Dear colleague,

You want the hole ionisation coefficient of 4H-SiC at a field of 2 × 10⁶ V/cm, and a way to trace every factor in it. The eight problems below build the coefficient from the free flight of a single hole.

CONVENTIONS AND PREMISES

F is the magnitude of a uniform, constant field, and q > 0 is the elementary charge. A hole at rest is accelerated along the field, and x is the distance covered in that direction since the start of its present flight. Hole energies are kinetic energies, counted from the valence-band edge and positive for a hot hole. The coefficient α is the number of ionisations caused by one hole per unit length of its path along the field, averaged over a long path. New carriers are counted separately, each with its own path.

The model has five premises.

(a) Each flight starts at rest.
(b) In a path element dx a phonon collision occurs with probability dx/λ. The mean free path λ depends neither on energy nor on field.
(c) A phonon collision removes all the kinetic energy, and a new flight starts at the same place.
(d) A hole that reaches the threshold energy Eᵢ ionises at once.
(e) Kinetic energy left over after an ionisation is lost without displacement, so the next flight also starts at rest.

PROBLEM 1. THE LUCKY FLIGHT

How far must a hole fly to reach threshold, and with what probability does it get there?

Solution. Without a collision the field does work qFx on the hole, and this is its kinetic energy at x. The threshold is reached at

d = Eᵢ/(qF).

Let S(x) be the probability that no collision has occurred up to x. Premise (b) gives S(x + dx) = S(x)(1 − dx/λ), hence dS/dx = −S/λ. With S(0) = 1 the solution is S(x) = exp(−x/λ). The probability of a successful flight is therefore

P = S(d) = exp(−u), with u = d/λ = Eᵢ/(qFλ).

The number u is the threshold energy divided by the energy gained over one mean free path.

PROBLEM 2. THE MEAN LENGTH OF A FLIGHT

A flight ends at a collision or at threshold, whichever comes first. What is its mean length L?

Solution. The probability that the flight ends by collision between x and x + dx, with x < d, is exp(−x/λ) dx/λ. With probability P it ends at d. Therefore

L = ∫₀ᵈ x exp(−x/λ) dx/λ + dP.

Integration by parts turns the integral into −dP + λ(1 − P). The first part cancels the last term of L, and

L = λ(1 − P).

The mean length of the failed flights alone follows from the same integral. Dividing it by the probability of failure, 1 − P, gives

L_f = λ − dP/(1 − P).

PROBLEM 3. FROM FLIGHTS TO THE COEFFICIENT

What is the mean distance D between successive ionisations by the same hole, and what is α?

Solution. By premises (a), (c) and (e) every flight starts in the same state, so the flights are independent and share one success probability P. The probability of exactly n failures before a success is (1 − P)ⁿP. The mean number of failures is

Σ n(1 − P)ⁿP = (1 − P)/P, summed from n = 0 to infinity.

The distance between ionisations consists of the failed flights and one successful flight of length d:

D = L_f (1 − P)/P + d.

Inserting L_f gives

D = [λ(1 − P) − dP]/P + d = λ(1 − P)/P = λ(eᵘ − 1).

The distances between ionisations are independent, identically distributed and of finite mean. By the renewal theorem the number of ionisations per unit length then tends to 1/D on a long path. Hence

α = 1/[λ(eᵘ − 1)], with u = Eᵢ/(qFλ).

This holds for any F > 0 under premises (a) to (e).

PROBLEM 4. THE WEAK-FIELD FORM

Find the form of α for qFλ much less than Eᵢ, and the error made by using it.

Solution. The condition means u much greater than 1, so that eᵘ is much greater than 1. Dropping the 1 in the denominator leaves

α_w = (1/λ) exp[−Eᵢ/(qFλ)].

The two factors of α_w have separate meanings: 1/λ is the number of flights per unit length in this limit, and the exponential is the fraction of flights that succeed.

The error follows by division:

α_w/α = (eᵘ − 1)/eᵘ = 1 − P.

The weak-field form is therefore too low by the fraction P of the full coefficient. At fixed λ and Eᵢ this fraction vanishes as F tends to zero.

PROBLEM 5. THE ENERGY BUDGET

Which share η of the work done by the field is carried to threshold, and which share goes to the phonons in failed flights? What bound on α follows?

Solution. Over a mean distance D the field does work qFD. One successful flight brings the energy Eᵢ = qFd to threshold. The failed flights cover the remaining mean distance D − d and hand the energy qF(D − d) to phonons. The share carried to threshold is

η = d/D = αEᵢ/(qF) = u/(eᵘ − 1),

and the phonon share is 1 − η.

For u > 0 the difference eᵘ − 1 is the integral of eᵗ from 0 to u. The integrand exceeds 1 inside the interval, so eᵘ − 1 > u and η < 1. This gives the bound

α < qF/Eᵢ.

As λ grows at fixed F and Eᵢ, u tends to zero, η tends to 1 and α approaches qF/Eᵢ. In that limit each flight succeeds, and the hole ionises once per distance d. In the weak-field limit the flights are cut short by collisions, and their number per unit length is 1/λ.

PROBLEM 6. READING λ AND Eᵢ FROM A PLOT

You have coefficients at several fields and plot ln α against 1/F. What do the slope and the intercept give, and how strongly does α respond to λ?

Solution. Write the weak-field form as

α_w = A exp(−B/F), with A = 1/λ and B = Eᵢ/(qλ).

The plot of ln α_w is a straight line of slope −B, and its extrapolation to 1/F = 0 gives ln A, with α and A in the same unit. Both parameters of the model follow:

λ = 1/A and Eᵢ = qB/A.

Two readings α₁ at F₁ and α₂ at F₂ fix the line:

B = ln(α₂/α₁)/(1/F₁ − 1/F₂) and A = α₂ exp(B/F₂).

The full coefficient bends this line. From ln α = −ln λ − ln(eᵘ − 1), with u = B/F, the slope is

d ln α/d(1/F) = −B eᵘ/(eᵘ − 1) = −B/(1 − P).

It is steeper than −B by the factor 1/(1 − P), which grows with the field because P does.

The response to λ at fixed F and Eᵢ comes from the same logarithm. Since du/d ln λ = −u,

d ln α/d ln λ = −1 + u/(1 − P).

The term −1 comes from the prefactor 1/λ, and the other term from the chance of reaching threshold.

PROBLEM 7. A THRESHOLD FROM THE BAND GAP

Find the lowest hole energy that permits ionisation across a gap Eg. Assume isotropic parabolic bands with their extrema at the same crystal momentum, and assume equal masses m for electrons and holes. No phonon takes part in the ionisation itself.

Solution. The momentum of a hole is taken as minus the crystal momentum of the missing electron, measured from the band extremum. One hot hole of momentum p turns into two holes and one electron, with momenta p₁, p₂ and p₃. Conservation of momentum and energy requires

p = p₁ + p₂ + p₃,
p²/(2m) = Eg + (p₁² + p₂² + p₃²)/(2m).

Expanding the squares confirms the vector identity

3(p₁² + p₂² + p₃²) = p² + |p₁ − p₂|² + |p₂ − p₃|² + |p₃ − p₁|².

The sum of the final squares is therefore at least p²/3, with equality when the three momenta are equal. With E = p²/(2m), energy conservation becomes E ≥ Eg + E/3, so the lowest possible value is

Eᵢ = (3/2) Eg.

At threshold each final carrier has momentum p/3 and kinetic energy Eᵢ/9 = Eg/6. Premise (e) removes this remainder before the next flight.

PROBLEM 8. HOLES IN 4H-SiC

Apply the chain to holes in 4H-SiC at F = 2 × 10⁶ V/cm. The band gap is Eg = 3.26 eV (compiled value, Deguchi 2016). For the mean free path take the assumed value λ = 4 nm. The threshold rests on the assumed bands of Problem 7, so the coefficient below belongs to this model of 4H-SiC.

Solution. The threshold energy is

Eᵢ = (3/2) Eg = 4.89 eV.

The energy gained over one mean free path is qFλ = 0.800 eV, which is less than a fifth of Eᵢ. The successful flight has length

d = Eᵢ/(qF) = 24.4 nm,

which gives u = d/λ = 6.11 and P = exp(−u) = 0.00222. On average one flight in 451 reaches threshold.

The weak-field form gives

α_w = (1/λ) exp(−u) = 5540 cm⁻¹,

and the full expression gives

α = 1/[λ(eᵘ − 1)] = 5550 cm⁻¹.

By Problem 4 the first value lies below the second by 0.222 percent of the second. The mean distance between ionisations by one hole is D = 1/α = 1800 nm. Of the work done by the field, 1.36 percent is carried to threshold, and the rest goes to phonons in failed flights.

The assumed mean free path enters strongly. The logarithmic response of Problem 6 is 5.13, so a small relative change of λ changes α by that many times as much. For a larger step, the assumed value λ = 5 nm at the same field and threshold gives α = 1.52 × 10⁴ cm⁻¹, which is 2.73 times the coefficient found above.

λ varies along the horizontal axis of the plot, which shows the full coefficient α and the weak-field form α_w at fixed F = 2 × 10⁶ V/cm and Eᵢ = 4.89 eV. Near the assumed λ = 4 nm the two curves nearly coincide and rise steeply. At large λ the full coefficient levels off towards the bound qF/Eᵢ of Problem 5, whereas the weak-field form passes through a maximum and falls.

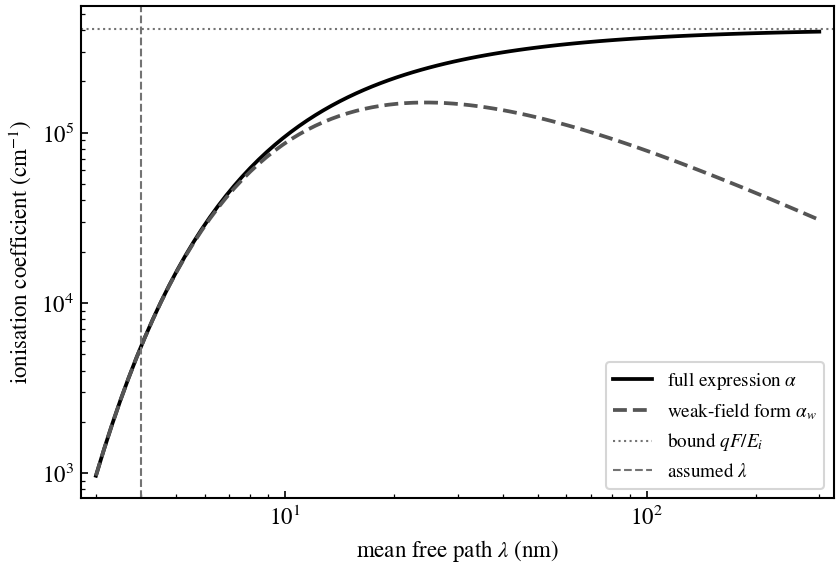

Two neighbouring fields show how the model would appear in your plot. The table uses λ = 4 nm and the full expression for α.

F (V/cm)  |  u  |  α (cm⁻¹)
1.5 × 10⁶  |  8.15  |  722
2 × 10⁶  |  6.11  |  5550
2.5 × 10⁶  |  4.89  |  1.89 × 10⁴

A straight line through the first and last rows, read with the formulas of Problem 6, has B = 1.23 × 10⁷ V/cm and A = 2.55 × 10⁶ cm⁻¹. It returns λ = 1/A = 3.93 nm and Eᵢ = qB/A = 4.81 eV. This threshold is 1.61 percent below the one put in. The difference comes from reading the full coefficient with the weak-field formula.

For the hole at 2 × 10⁶ V/cm the model's answer is thus α = 5550 cm⁻¹, with the weak-field law α_w = (1/λ) exp[−Eᵢ/(qFλ)] reproducing it to within the fraction P.